Dear colleague,

In a random copolymer of hydroxystyrene and a bound photoacid generator, the chains that carry no generator make up different shares of the sample by number and by weight. Both shares follow in closed form from a model with two states.

**Premises**

1. A chain is linear and has $n\ge 1$ repeat units. A unit is either hydroxystyrene, of mass $m_H$, or a generator, of mass $m_G$. For the generator I take triphenylsulfonium styrenesulfonate, with the sulfonate attached to the backbone and the cation included in $m_G$. End groups are assigned no mass.
2. Each unit is a generator with probability $f$, independently of the other units and of the chain length. Thus $f$ is the mole fraction of generator in the polymer. I write $q=1-f$ and take $0<f<1$.
3. After each unit, the chain gains another with probability $p$ and ends with probability $1-p$, whatever units it already holds. Here $0<p<1$.
4. Every fraction is a ratio of expected totals over the chains of the sample.

The third premise gives the most-probable length distribution and its number-average length:

$$P_n=(1-p)\,p^{\,n-1},\qquad X=\sum_{n\ge1} nP_n=\frac{1}{1-p}.$$

I call a chain *free* if it contains no generator. The free chains make up a fraction $g$ of all chains, contain a fraction $u$ of all repeat units, and carry a fraction $w$ of the mass.

**The two-state model**

Read a chain one unit at a time and record whether a generator has appeared. This takes two states, "none so far" and "at least one", and a single state could not tell the two kinds of chain apart. With the probabilities of these states written as a column in that order, one added unit acts through the matrix $T$ on the starting vector $\mathbf e$:

$$T=\begin{pmatrix}q&0\\ f&1\end{pmatrix},\qquad \mathbf e=\begin{pmatrix}1\\0\end{pmatrix}.$$

A chain of length $n$ is described by $T^n\mathbf e$, whose first component is $q^n$. The eigenvalues of $pT$ are $pq$ and $p$. Both are below 1, so the geometric series converges:

$$Q=\sum_{k\ge0}(pT)^k=\begin{pmatrix}\dfrac{1}{1-pq}&0\\[2ex] \dfrac{pf}{(1-p)(1-pq)}&\dfrac{1}{1-p}\end{pmatrix}.$$

The average over finished chains is

$$\sum_{n\ge1}P_n\,T^n\mathbf e=(1-p)\,QT\mathbf e=\frac{1}{1-pq}\begin{pmatrix}q(1-p)\\ f\end{pmatrix}.$$

The two components add to 1, and the first is the number fraction of free chains:

$$g=\frac{(1-f)(1-p)}{1-p(1-f)}=\frac{1-f}{1+(X-1)f}.\tag{1}$$

To count repeat units, weight each length by $nP_n/X$. Since $\sum_{n\ge1}n(pT)^{n-1}=Q^2$, the average becomes $(1-p)^2Q^2T\mathbf e$. The matrix $Q$ is triangular, so the upper left entry of $Q^2$ is $(1-pq)^{-2}$, and the first component is

$$u=\frac{q(1-p)^2}{(1-pq)^2}=\frac{g^2}{1-f}.\tag{2}$$

The free chains have the normalized length distribution $P_nq^n/g=(1-pq)(pq)^{n-1}$. This is again a most-probable distribution, with $pq$ in place of $p$ and with mean $X_0=1/(1-pq)$. Free chains are therefore shorter on average than the chains of the whole sample, and $u/g=X_0/X<1$.

**From repeat units to weight**

The mean mass of a unit in the sample is $\bar m=qm_H+fm_G$, so the mean mass of a chain is $X\bar m$. Free chains consist of hydroxystyrene alone and contribute a mass $uXm_H$ per chain of the sample. Their weight fraction is

$$w=\frac{m_H}{\bar m}\,\frac{g^2}{1-f}.\tag{3}$$

The weight fraction equals $g^2/(1-f)$ when the two units have equal masses. When the generator is the heavier unit, $w$ is smaller than $u$, and Eq. (3) is the one to compare with a weighed fraction.

**Why a square appears**

Pick one repeat unit at random from the sample. The probability that it has $i$ units on its left and $j$ on its right is

$$\frac{P_{i+j+1}}{X}=\left[(1-p)p^{\,i}\right]\left[(1-p)p^{\,j}\right],\qquad i,j\ge0.$$

The two arms are thus independent. Each is without a generator with probability $\sum_{i\ge0}(1-p)(pq)^i=g/q$. The chain is free when the chosen unit is hydroxystyrene and both arms lack a generator, which gives $u=q\,(g/q)^2$, in agreement with Eq. (2).

**Numbers**

For a model resist I assume $f$ = 0.05 and $X$ = 40, which means $p$ = 0.975. The unit masses are $m_H$ = 120.15 amu and $m_G$ = 446.58 amu, so $\bar m$ = 136.5 amu.

Free chains then make up 32.2 % of the chains. Their mean length is 13.6 units, and they contain 10.9 % of the repeat units and 9.61 % of the mass. Taking $u$ for the weight fraction would overstate it by a factor of 1.14.

The table adds three more assumed loadings at the same $X$. Its last column is the free fraction of a sample in which every chain has length $X$.

| $f$ | $g$, by number | $u$, by units | $w$, by weight | $q^X$, uniform length |
|---|---|---|---|---|
| 0.02 | 0.551 | 0.309 | 0.293 | 0.446 |
| 0.05 | 0.322 | 0.109 | 0.0961 | 0.129 |
| 0.1 | 0.184 | 0.0375 | 0.0295 | 0.0148 |
| 0.2 | 0.0909 | 0.0103 | 0.00669 | 1.33 × 10⁻⁴ |

**Comparison with the general statement**

Now drop the third premise and allow any length distribution with finite mean $X$ and generating function $G(z)=\sum_{n\ge1}P_nz^n$. By the second premise a chain of length $n$ is still free with probability $q^n$, so

$$g=G(q),\qquad u=\frac{q\,G'(q)}{X},\qquad w=\frac{m_H}{\bar m}\,u.\tag{4}$$

For the most-probable distribution, $G(z)=(1-p)z/(1-pz)$, and Eq. (4) returns Eqs. (1) to (3). The two-state model therefore reproduces the general statement for this distribution at every $f$ and $p$.

Conversely, the square law fixes the distribution. Suppose that one length distribution satisfies $u=g^2/q$ for all $0<q<1$. Equation (4) then requires $G'/G^2=X/q^2$, and integration with $G(1)=1$ gives

$$\frac{1}{G(q)}=1+X\left(\frac1q-1\right).$$

This is the most-probable generating function with $p=1-1/X$. Chains of uniform length, by contrast, have $g=u=q^X$. At $f$ = 0.05 their unit fraction is 0.129, whereas the square law applied to their number fraction would give 0.0174.

Because $q^n$ is convex in $n$, Jensen's inequality gives $g\ge q^X$ for any distribution of mean $X$. A spread of lengths at fixed mean thus cannot bring the number fraction of free chains below the uniform value. The unit fraction obeys no such bound: $u$ lies below $q^X$ in the first two rows of the table and above it in the last two.

Jensen's inequality bounds the number fraction alone, as the plot of $g$, $u$ and $w$ against $f$ shows for the most-probable distribution with $X$ = 40 and the unit masses above. The curve for $g$ stays above the uniform-length value $q^X$ throughout, whereas $u$ starts below it and crosses it at $f$ = 0.060. The weight fraction $w$ runs below $u$ by the factor $m_H/\bar m$ and crosses $q^X$ at a somewhat higher loading.

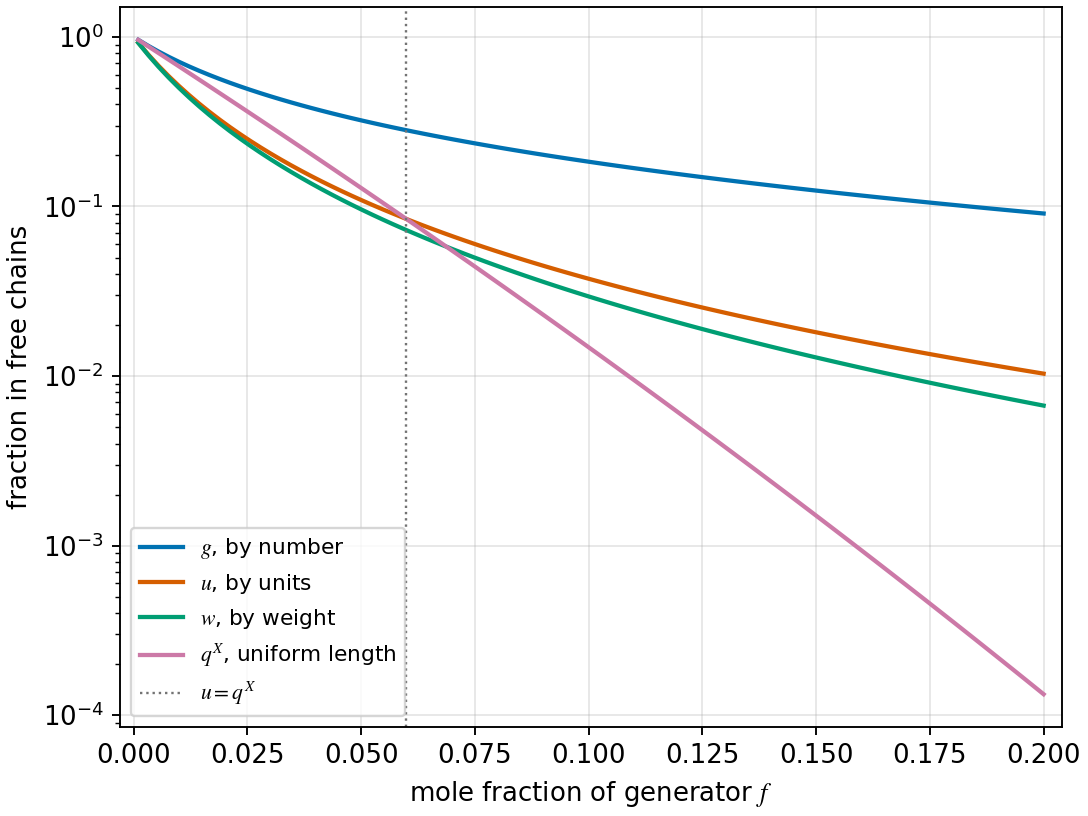

If you want a prescribed number fraction $g_*$ with the most-probable distribution, Eq. (1) inverts to

$$f=\frac{1-g_*}{1+(X-1)g_*}.$$

For $g_*$ = 0.1 at the assumed $X$, this calls for $f$ = 0.184. Chains of uniform length reach the same target at $f=1-g_*^{1/X}$ = 0.0559.

**Chains on which light forms no acid**

Let the film receive a uniform dose $E$, and let each generator convert independently by first-order kinetics, with probability $\varphi=1-e^{-CE}$, where $C$ is the rate constant per unit dose. I assume that each conversion forms one sulfonic acid group on its own chain and that no chains break or join.

A unit is then a site of acid formation with probability $f\varphi$, independently of the others. The same two-state model applies with $f\varphi$ in place of $f$, and the number fraction of chains on which no acid has formed is

$$g_E=G(1-f\varphi)=\frac{1-f\varphi}{1+(X-1)f\varphi}.$$

With $f$ = 0.05, an assumed $C$ = 0.05 cm²/mJ and $E$ = 20 mJ/cm², the model gives $\varphi$ = 0.632 and $g_E$ = 0.434. Of all chains, 32.2 % never had a generator, and a further 11.2 % carry generators of which none has converted. Since $G$ is increasing, $g_E$ falls steadily with dose and tends to $g$ as $\varphi\to1$: raising the dose removes the second group and leaves the first unchanged.